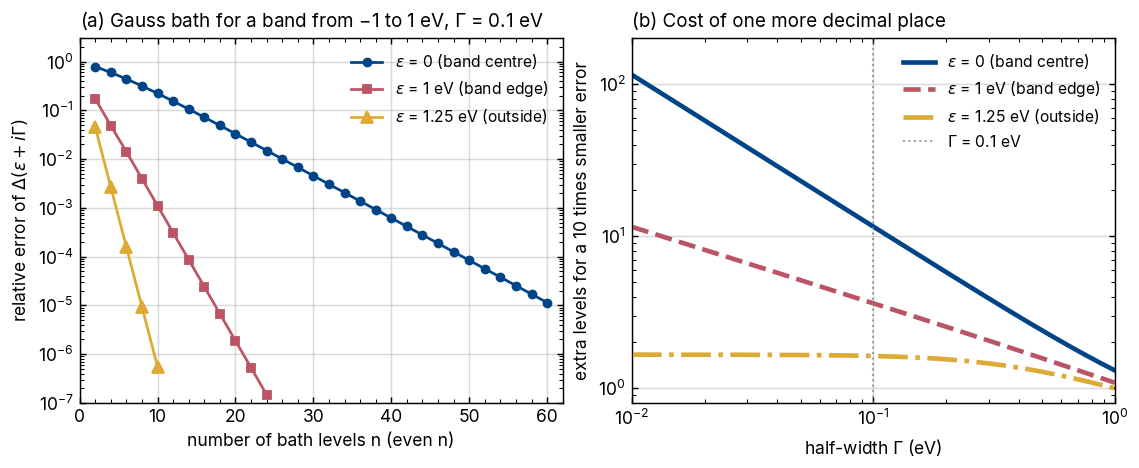

An impurity orbital exchanges electrons with a model band of semicircular density, which extends from $-D$ to $D$. The hybridization function $\Delta$ describes this exchange. A calculation with finitely many orbitals replaces the band by $n$ discrete levels, here chosen by a single Gauss quadrature over the whole band. The figure shows the error this makes in $\Delta$ at energy $\epsilon$, broadened by a half-width $\Gamma$, for $D = 1$ eV.

**1. How are the two panels connected?**

Through the slopes in (a). Follow the blue circles: they pass $10^{-2}$ near $n = 26$ and reach $10^{-5}$ near $n = 60$. Three decades cost about 34 levels, or 11 to 12 per decade. That is the height at which the solid blue curve in (b) meets the dotted line.

The same count on the rose squares gives the height of the dashed curve there. A straight line in (a) means that every added level divides the error by the same factor, so one number describes the whole tail. Panel (b) follows that number as the broadening changes.

**2. Between $\Gamma = 0.01$ and $0.1$ eV, which power of $\Gamma$ does each curve in (b) follow, and why do the powers differ?**

Both axes are logarithmic, so a power law is a straight line and its slope is the exponent. Over this decade of $\Gamma$, the blue curve drops by one full decade, the dashed curve by half a decade, and the yellow one hardly at all. The costs therefore scale as $\Gamma^{-1}$, $\Gamma^{-1/2}$ and $\Gamma^0$.

The positions of the levels explain this. For a semicircular band, Gauss quadrature puts them at

$$\epsilon_k = D\cos\frac{k\pi}{n+1}, \qquad k = 1,\dots,n.$$

- **Centre:** the cosine is steep, and neighbouring levels lie about $\pi D/n$ apart. Bringing this spacing down to the scale of $\Gamma$ takes $n \propto D/\Gamma$.
- **Edge:** the cosine is flat, so the levels crowd together. The outermost one lies only about $\pi^2D/(2n^2)$ from the edge. Matching this distance to $\Gamma$ takes $n \propto \sqrt{D/\Gamma}$.
- **Outside:** at $\epsilon = 1.25$ eV every level is at least 0.25 eV away, however many there are. A $\Gamma$ much smaller than that distance has almost no influence. The yellow curve bends down only once $\Gamma$ becomes comparable with it.

**3. You keep 40 levels but sharpen the broadening from 0.1 to 0.05 eV. What is the new error at the band centre? No curve in (a) is drawn for this $\Gamma$.**

One of them can still be used. At the centre, for even $n$ and $\Gamma \ll D$, the relative error is close to

$$\frac{2}{1 + e^{2n\Gamma/D}}.$$

Only the product $n\Gamma/D$ enters. Forty levels at 0.05 eV therefore do about as well as twenty at 0.1 eV, and the answer is the height of the blue circle at $n = 20$. Compare it with the circle at $n = 40$: halving the broadening has made the error roughly fifty times larger.

The *number of levels* needed grows only in proportion to $1/\Gamma$, but the *error at a fixed number* responds exponentially.

The formula also accounts for the bend at the upper left of the blue curve. While $2n\Gamma/D$ is of order one or less, the 1 in the denominator still counts, and the first levels bring less than their later share. The straight line begins when the exponential dominates.

**4. Now take a band of the same shape from $-4$ to $4$ eV, with $\Gamma = 0.1$ eV. How many levels give a relative error of $10^{-3}$ at the centre, at the upper edge, and 1 eV above that edge?**

Stretching the energy axis changes nothing in the relative error as long as $\epsilon/D$ and $\Gamma/D$ stay fixed. The three energies are $\epsilon/D = 0$, $1$ and $1.25$, exactly the three curves drawn. The broadening is now $\Gamma/D = 0.025$, four times smaller than in (a). Each reading at $10^{-3}$ in (a) can therefore be converted with the powers from question 2:

- **Centre:** the blue curve crosses $10^{-3}$ just below $n = 38$. The cost scales as $D/\Gamma$, so multiply by 4: about 150 levels.
- **Edge:** find the crossing of the rose curve and multiply by $\sqrt4 = 2$. The result is close to 20.
- **1 eV above the edge:** the yellow curve in (b) is practically level between 0.025 and 0.1 eV, so its crossing in (a) can be used unchanged.

The same band, with the same broadening, thus asks for a single-digit number of levels at one energy and about 150 at another. A calculation that must be accurate across the whole band has to pay the price of the centre.

These counts guarantee $\Delta$ at a distance $\Gamma$ from the real axis. If the band is metallic, the impurity's ground state also feels the levels arbitrarily close to the Fermi energy, where no broadening helps. Spectra computed from that state need their own convergence test in $n$.